RESONANT CURRENT THROUGH A COHERENTLY COUPLED DOUBLE DOT

Status: the first attempt below is WRONG. Its result, marked (5), must not be used. The mended result is (8).

Model and conventions

I treat a model MOS double dot in series: left lead, dot L, dot R, right lead. Each dot has one level with spin and valley state fixed. Charging energy limits the pair to at most one extra electron, so the states are 0 (no extra electron), L and R.

The bias is large: electrons enter L from the left lead at rate GL when the pair is in state 0, and leave R to the right lead at rate GR. Reverse processes are absent and both rates are independent of energy. There is no other relaxation or dephasing.

The detuning is ħw = E_L − E_R and the interdot matrix element is ħT, with T real and positive. In the basis L, R the Hamiltonian divided by ħ has diagonal elements w/2 and −w/2 and off-diagonal elements T. I write ρ for the density matrix, e > 0 for the elementary charge, and I for the magnitude of the steady current.

The assumed parameters are T = 8 × 10⁸ s⁻¹, GR = 10⁹ s⁻¹ and GL = 2 × 10⁹ s⁻¹. Thus ħT = 0.527 µeV and ħGR = 0.658 µeV, so T is comparable with GR.

WRONG ATTEMPT

The coherent part of the motion is dρ/dt = −i(Hρ − ρH)/ħ. Adding entry and exit to the populations gives

(1) dρLL/dt = GL ρ00 − 2T Im ρLR
(2) dρRR/dt = 2T Im ρLR − GR ρRR

For the coherence I argued: exit empties R at rate GR, so it also destroys ρLR at rate GR. That gave

(3) dρLR/dt = −(GR + iw) ρLR + iT(ρLL − ρRR)   [WRONG]

In the steady state (3) yields

Im ρLR = T GR (ρLL − ρRR)/(GR² + w²).

Let J = I/e be the number of electrons passing per unit time. The same J crosses all three junctions:

J = GL ρ00 = 2T Im ρLR = GR ρRR.

The middle expression is J = W′(ρLL − ρRR), with

(4) W′ = 2T² GR/(GR² + w²)   [WRONG]

Hence ρ00 = J/GL, ρRR = J/GR and ρLL = J/GR + J/W′. The populations add to 1, so 1/J = 1/GL + 2/GR + 1/W′, and

(5) I = e T² GR / [T²(2 + GR/GL) + GR²/2 + w²/2]   [WRONG]

The symptom

I test (5) at large detuning, |w| → ∞ with T, GL and GR fixed. It gives

I → 2e T² GR/w².

I can get this limit without the coherence equation. An electron that enters on L is then, to leading order in T/|w|, in the eigenstate concentrated on L. First-order perturbation theory gives that state an amplitude of magnitude T/|w| on R, hence a weight T²/w² there. The electron can leave only from R, so its escape rate is GR T²/w². The waiting time 1/GL for the next electron stays fixed while the escape time grows as w², so escape sets the current:

I → e T² GR/w².

The faulty result is twice this. The factor 2 contains neither GL nor the ratio T/GR, so no choice of these parameters removes it.

The faulty line

Equations (1) and (2) conserve the total probability together with dρ00/dt = GR ρRR − GL ρ00. The steps from (3) to (5) are correct algebra. The fault is the damping term in (3): I gave the coherence the decay rate of a population.

A population is the squared magnitude of an amplitude. Take an electron in the state a_L|L⟩ + a_R|R⟩ and follow the part that has not yet left. Exit alone must reduce |a_R|² at rate GR, so

da_R/dt = −(GR/2) a_R,  da_L/dt = 0   (exit alone).

The coherence ρLR = a_L a_R* contains one factor of a_R, not two. It therefore decays at GR/2. An electron that has left puts the pair in state 0 and adds nothing to ρLR. Entry adds population to L without any coherence with R, so GL does not appear in the damping either. Averaging over pure states carries the same rate over to a mixed ρ.

MENDED DERIVATION

Equations (1) and (2) stand. The third equation becomes

(6) dρLR/dt = −(GR/2 + iw) ρLR + iT(ρLL − ρRR)

Setting the left side to zero and multiplying out the complex denominator,

ρLR = T (w + iGR/2)(ρLL − ρRR)/(GR²/4 + w²).

Its imaginary part gives J = 2T Im ρLR = W(ρLL − ρRR), with

(7) W = T² GR/(GR²/4 + w²)

The population sum has the same form as before:

1/J = 1/GL + 2/GR + 1/W
    = 1/GL + 2/GR + (GR²/4 + w²)/(T² GR).

Multiplying by T² GR and inverting,

(8) I = e T² GR / [T²(2 + GR/GL) + GR²/4 + w²]

For |w| → ∞ this tends to e T² GR/w², in agreement with the escape argument. For T → ∞ at fixed w it tends to e/(1/GL + 2/GR): the electron is then shared equally between the dots and leaves at GR/2.

Size of the error

Dividing (5) by (8) and subtracting 1 gives the relative error

(9) δ = (w²/2 − GR²/4) / [T²(2 + GR/GL) + GR²/2 + w²/2].

It is negative near resonance, vanishes at |w| = GR/√2, and tends to +1 at large detuning. For the assumed parameters:

ħw (µeV) | faulty I (pA) | mended I (pA) | δ (%)
0 | 48.8 | 55.4 | -11.9
0.465 | 43.6 | 43.6 | 0
2.63 | 10.2 | 5.74 | 76.7

The last row uses a chosen detuning w = 4 × 10⁹ s⁻¹. The slip lowers the peak and raises the flanks, so it also broadens the line. From (8) the full width at half maximum, in energy, is

2ħ √[T²(2 + GR/GL) + GR²/4] = 1.79 µeV,

while (5) gives

2ħ √[2T²(2 + GR/GL) + GR²] = 2.70 µeV.

The faulty curve lies below the mended one at the peak and above it on both flanks, and the two cross at ħ|w| = 0.465 µeV. Plotted against the detuning ħw are the current from (8) and the WRONG result (5), with T = 8 × 10⁸ s⁻¹, GR = 10⁹ s⁻¹ and GL = 2 × 10⁹ s⁻¹ held fixed.

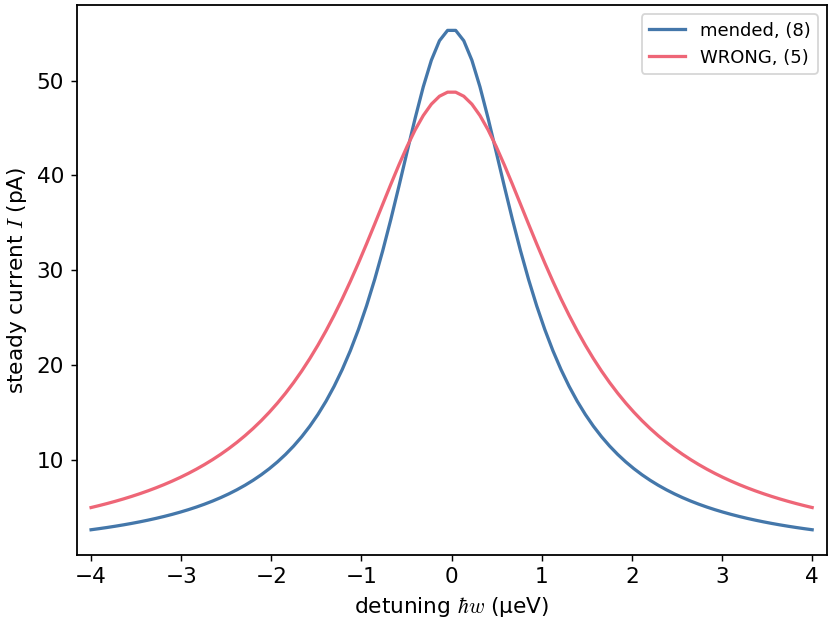

The modest error at the peak hides a larger one in an extracted coupling. Suppose GL and GR are known and T is inferred from the peak current. At w = 0, replacing T² by 2T² in (5) reproduces (8) identically. Since (5) rises monotonically with T, the faulty formula returns √2 T, an overestimate of 41.4 %. For the model dot it would report ħT = 0.745 µeV in place of 0.527 µeV.